# Crossover from atomic to molecular oxidation of silicon

## Statement

Let an oxide of thickness $X$ grow on silicon in a gas that supplies both oxygen atoms and oxygen molecules, and let the two species contribute in parallel:

$$
\frac{dX}{dt}=r_1+r_2,\qquad r_1=r_0\,e^{-X/L},\qquad r_2=\frac{B}{2X+A}. \tag{1}
$$

The subscript 1 refers to O and the subscript 2 to O₂. Here $r_0$ is the atomic rate at zero thickness, $L$ is the attenuation length of the atom flux in the oxide, and $B$ and $B/A$ are the parabolic and linear rate constants of the molecular channel. The four parameters $r_0$, $L$, $A$ and $B$ are positive constants.

**Crossover thickness.** If $r_0>B/A$, the two rates are equal at exactly one positive thickness,

$$
X_c=-\frac{A}{2}-L\,W_{-1}\!\left[-\frac{B}{2r_0L}\exp\!\left(-\frac{A}{2L}\right)\right]. \tag{2}
$$

The atomic rate is the larger for $0\le X<X_c$, and the molecular rate is the larger for $X>X_c$.

The Lambert function $W(y)$ is defined by $We^{W}=y$. For $-1/e<y<0$ this equation has two real solutions: the principal branch, with $-1<W_0<0$, and the lower branch, with $W_{-1}<-1$.

**Bounds.** Define the dimensionless quantities

$$
\rho=\frac{r_0}{B/A},\qquad a=\frac{A}{2L},\qquad \xi=\frac{X}{L}. \tag{3}
$$

The number $\rho$ is the ratio of the two initial rates, so the condition for (2) reads $\rho>1$. If in addition $a>1$, then

$$
L\ln\rho<X_c<\frac{a}{a-1}\,L\ln\rho. \tag{4}
$$

The lower bound holds for every $a>0$.

## Premises

Equation (1) follows from the four premises below, and they set the range of validity of the results.

1. **Geometry and steady transport.** The oxide is planar and uniform, with $N$ units of SiO₂ per unit volume. The depth $x$ runs from the outer surface, $x=0$, to the silicon interface, $x=X$, and fluxes count as positive toward the silicon. Temperature and gas composition are constant, and $X=0$ at $t=0$. At each instant the fluxes take their steady-state values for the current thickness. New oxide forms at the interface, each SiO₂ unit using one O₂ molecule or two O atoms.

2. **Molecules.** O₂ obeys the Deal–Grove premises. It enters the oxide with a transfer coefficient $h$, driven by the difference between its equilibrium concentration $C^*$ in the oxide and its concentration just inside the surface. It crosses the oxide without loss, by Fick's law with diffusivity $D$. It reacts at the interface in a first-order reaction with rate coefficient $k$.

3. **Atoms.** The gas delivers a constant flux $J_0$ of O atoms into the outer surface, for example through the decomposition of ozone. Each layer of thickness $dx$ removes the fraction $dx/L$ of the net atom flux entering it, with $L$ independent of depth and of thickness. The flux that reaches the interface is consumed in forming oxide.

4. **Independence.** Neither species changes the transport or reaction coefficients of the other. Atoms removed within the oxide form no new oxide and are not counted as a source of O₂.

## Proof

### The two rates

Let $C_s$ and $C_i$ be the O₂ concentrations in the oxide at the surface and at the interface. By premises 1 and 2, the same flux $F$ passes through the three stages of entry, diffusion and reaction:

$$
F=h\,(C^*-C_s)=\frac{D}{X}\,(C_s-C_i)=k\,C_i .
$$

These relations give $C^*-C_s=F/h$, $C_s-C_i=FX/D$ and $C_i=F/k$. Adding them eliminates both unknown concentrations:

$$
C^*=F\left(\frac1h+\frac XD+\frac1k\right).
$$

One molecule makes one SiO₂ unit, so $r_2=F/N$. Multiplying numerator and denominator by $2D$ gives

$$
r_2=\frac{B}{2X+A},\qquad A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N}. \tag{5}
$$

For the atoms, premise 3 states that $dJ/dx=-J/L$ with $J(0)=J_0$. The solution is $J(x)=J_0e^{-x/L}$. Two atoms make one SiO₂ unit, so $r_1=J(X)/(2N)$, that is,

$$
r_1=r_0\,e^{-X/L},\qquad r_0=\frac{J_0}{2N}. \tag{6}
$$

By premise 4 the rates (5) and (6) add, which establishes (1). Their ratio at zero thickness is

$$
\rho=\frac{J_0}{2C^*}\left(\frac1k+\frac1h\right),
$$

in which $D$ and $N$ have cancelled.

### Existence and uniqueness of the crossover

Since $2X+A=A(1+\xi/a)$, the ratio of the two rates at any thickness is

$$
Q(\xi)=\frac{r_1}{r_2}=\rho\left(1+\frac{\xi}{a}\right)e^{-\xi}. \tag{7}
$$

Its logarithm,

$$
g(\xi)=\ln\rho+\ln\!\left(1+\frac{\xi}{a}\right)-\xi, \tag{8}
$$

is positive where the atoms lead and negative where the molecules lead. Its derivatives are

$$
g'(\xi)=\frac{1}{a+\xi}-1,\qquad g''(\xi)=-\frac{1}{(a+\xi)^2}<0, \tag{9}
$$

so $g$ is strictly concave.

For $\rho>1$ the initial value $g(0)=\ln\rho$ is positive. As $\xi\to\infty$, the linear term in (8) outgrows the logarithm and $g\to-\infty$. By the intermediate value theorem, $g$ has a zero $\xi_c>0$.

A concave function lies on or above its chords. The chord from $(0,\ln\rho)$ to any positive zero is positive up to that zero, so $g$ is positive there too. No positive zero can therefore be preceded by another, and $\xi_c$ is unique. Beyond $\xi_c$ the function cannot change sign again, and its limit shows that the sign is negative. The atoms thus lead below $X_c=L\xi_c$ and the molecules above it.

### Solution for the thickness

Introduce the shifted variable

$$
u=a+\xi=\frac{X+A/2}{L}.
$$

Then $1+\xi/a=u/a$ and $e^{-\xi}=e^{a}e^{-u}$, so (7) becomes $Q=(\rho/a)\,e^{a}\,u\,e^{-u}$. The condition $Q=1$ takes the form

$$
u\,e^{-u}=z,\qquad z=\frac{a\,e^{-a}}{\rho}=\frac{B}{2r_0L}\exp\!\left(-\frac{A}{2L}\right). \tag{10}
$$

Changing the sign of both sides gives $(-u)\,e^{-u}=-z$. This is the defining equation of the Lambert function with $W=-u$ and $y=-z$. Hence $u=-W(-z)$, and each real branch yields a thickness

$$
X=L\,(u-a)=-\frac A2-L\,W(-z). \tag{11}
$$

### Choice of the branch

The function $f(u)=ue^{-u}$ has the derivative $(1-u)e^{-u}$. It rises from zero at $u=0$ to its maximum $1/e$ at $u=1$, and then falls toward zero. For $\rho>1$, equation (10) gives

$$
0<z<f(a)\le\frac1e .
$$

The argument $-z$ therefore lies in the interval where both branches are real. The two roots of (10) are $u_0=-W_0(-z)<1$ and $u_c=-W_{-1}(-z)>1$.

The inequality $f(u)>z$ holds between these roots and fails outside them. Because $f(a)>z$, the point $u=a$, which represents zero thickness, lies between them:

$$
u_0<a<u_c .
$$

By (11), the principal branch gives a negative thickness and must be discarded. The lower branch gives a positive thickness, which is the unique crossover found above. This proves (2).

### The bounds

Setting $g(\xi_c)=0$ in (8) gives

$$
\xi_c=\ln\rho+\ln\!\left(1+\frac{\xi_c}{a}\right). \tag{12}
$$

For $s>0$ one has $0<\ln(1+s)<s$. With $s=\xi_c/a$, the left inequality gives $\xi_c>\ln\rho$. The right inequality gives $\xi_c(1-1/a)<\ln\rho$, and for $a>1$ this may be divided by the positive factor $1-1/a$. Multiplying both results by $L$ proves (4). The same inequality shows that $L\ln\rho$ falls short of $X_c$ by less than the fraction $1/a$ of $X_c$.

## Consequences

### Dependence on the supply of atoms

Hold $A$ and $L$ fixed and vary $\rho$. The condition $g(\xi_c)=0$ requires $d\ln\rho+g'(\xi_c)\,d\xi_c=0$. By (9), $g'(\xi_c)=(1-u_c)/u_c$, so

$$
\frac{\partial X_c}{\partial\ln\rho}=L\,\frac{u_c}{u_c-1}. \tag{13}
$$

Since $u_c>1$, the derivative is positive. A larger atom flux $J_0$ or a smaller O₂ concentration $C^*$ moves the crossover to a greater thickness.

### Initial rates that are nearly equal

Let $\rho$ approach 1 from above. For $a>1$, the upper bound in (4) forces $X_c\to0$. Then $u_c\to a$, and the slope (13) tends to $La/(a-1)$. The upper bound in (4) is therefore also the first-order term of $X_c$ in powers of $\ln\rho$.

For $a<1$ the crossover does not shrink to zero. The inequality $u_c>1$ gives $X_c>L-A/2>0$, however close $\rho$ is to 1. In this case $g'(0)>0$: the molecular rate initially falls by a larger fraction per unit thickness than the atomic rate does.

### Initial atomic rate below the molecular rate

For $\rho<1$ the molecules lead at the start. If $a\ge1$, equation (9) shows that $g$ decreases for all $\xi>0$, so they lead at every thickness.

If $a<1$, the function $g$ has its maximum at $\xi=1-a$, where (7) gives

$$
Q_{\max}=\frac{\rho}{\rho_*},\qquad \rho_*=a\,e^{1-a}.
$$

For $\rho<\rho_*$ the molecules again lead at every thickness. For $\rho_*<\rho<1$, $g$ is negative at the origin, positive at its maximum and negative at large $\xi$, so it has two positive zeros. The steps leading to (11) did not use $\rho>1$, and that equation gives both zeros. The atoms take the lead at the thickness given by $W_0$ and lose it at the thickness given by $W_{-1}$.

### Time of the crossover and origin of the oxide

Return to $\rho>1$. Writing (1) as $dX/dt=r_2(1+Q)$ and separating the variables gives the time at which the crossover is reached:

$$
t_c=\frac{AL}{B}\int_0^{\xi_c}\frac{1+\xi/a}{1+Q(\xi)}\,d\xi. \tag{14}
$$

With $Q$ replaced by zero, the same integral gives the time that the molecular channel alone would need to grow this thickness, $t_2=(X_c^2+AX_c)/B$.

The atoms supply the fraction $r_1/(r_1+r_2)=Q/(1+Q)$ of each increment of thickness. Their accumulated contribution at the crossover is therefore

$$
X_1=L\int_0^{\xi_c}\frac{Q(\xi)}{1+Q(\xi)}\,d\xi. \tag{15}
$$

For $a\ge1$, $Q$ decreases from $\rho$ to 1 over the range of integration. Inserting these two extreme values in (14) and (15) gives

$$
\frac{t_2}{1+\rho}<t_c<\frac{t_2}{2},\qquad \frac12<\frac{X_1}{X_c}<\frac{\rho}{1+\rho}. \tag{16}
$$

Thus, at the moment when the rates become equal, the atoms have supplied more than half of the oxide present.

## Numerical illustration

Consider a model of silicon oxidation in an ozone–O₂ mixture at atmospheric pressure and 900 °C, with an initial atomic rate that exceeds the molecular one by a small factor. Temperature, pressure and ozone content enter through the four parameters of (1). Their values are assumed: $A$ = 400 nm, $B$ = 1 nm²/s, $r_0$ = 0.005 nm/s and $L$ = 5 nm. The results below belong to this model.

The linear rate constant is $B/A$ = 0.00250 nm/s, so that $\rho$ = 2.0 and $a$ = 40. Both exceed 1, and (2), (4) and (16) apply. Equation (10) gives $z$ = 8.50 × 10⁻¹⁷, for which the lower branch has the value $W_{-1}(-z)$ = −40.7108. Equation (2) then yields

$X_c$ = 3.5538 nm.

The bounds (4) are 3.4657 nm and 3.5546 nm. The principal branch would give the inadmissible thickness −200 nm. By (13), the crossover moves by 5.13 nm per unit change of $\ln\rho$.

The rates (1) before, at and after the crossover are as follows.

| $X$ (nm) | $r_1$ (nm/s) | $r_2$ (nm/s) | Atomic share of the rate (%) |
|---|---|---|---|
| 0 | 0.00500 | 0.00250 | 66.7 |
| 3.55 | 0.00246 | 0.00246 | 50.0 |
| 10 | 6.77 × 10⁻⁴ | 0.00238 | 22.1 |
| 20 | 9.16 × 10⁻⁵ | 0.00227 | 3.9 |

Between zero thickness and $X_c$ the atomic rate falls by 50.9 %, while the molecular rate falls by 1.75 %. The crossover in this model is therefore brought about mainly by the attenuation of the atom flux.

The steeply falling atomic rate cuts the nearly level molecular rate just once, at $X_c$ = 3.55 nm. The figure shows both rates (1) and their sum against thickness for $A$ = 400 nm, $B$ = 1 nm²/s, $r_0$ = 0.005 nm/s and $L$ = 5 nm. Beyond the crossover the total rate approaches $r_2$ within a few attenuation lengths, and the growth becomes that of the molecular channel alone.

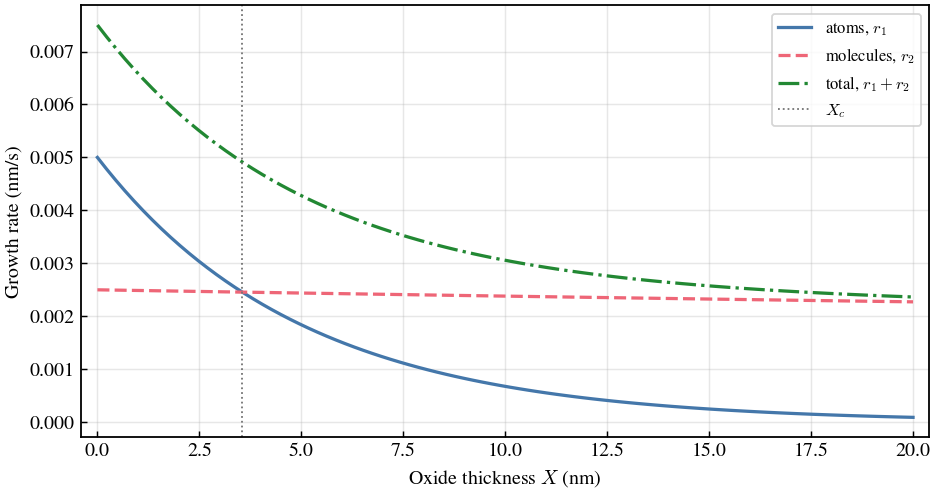

Numerical evaluation of (14) gives $t_c$ = 596 s, between the limits 478 s and 717 s set by (16). The molecular channel alone would need $t_2$ = 1430 s to grow the same thickness. By (15), the atoms have supplied $X_1$ = 2.08 nm, or 58.5 % of the oxide, when O₂ takes over.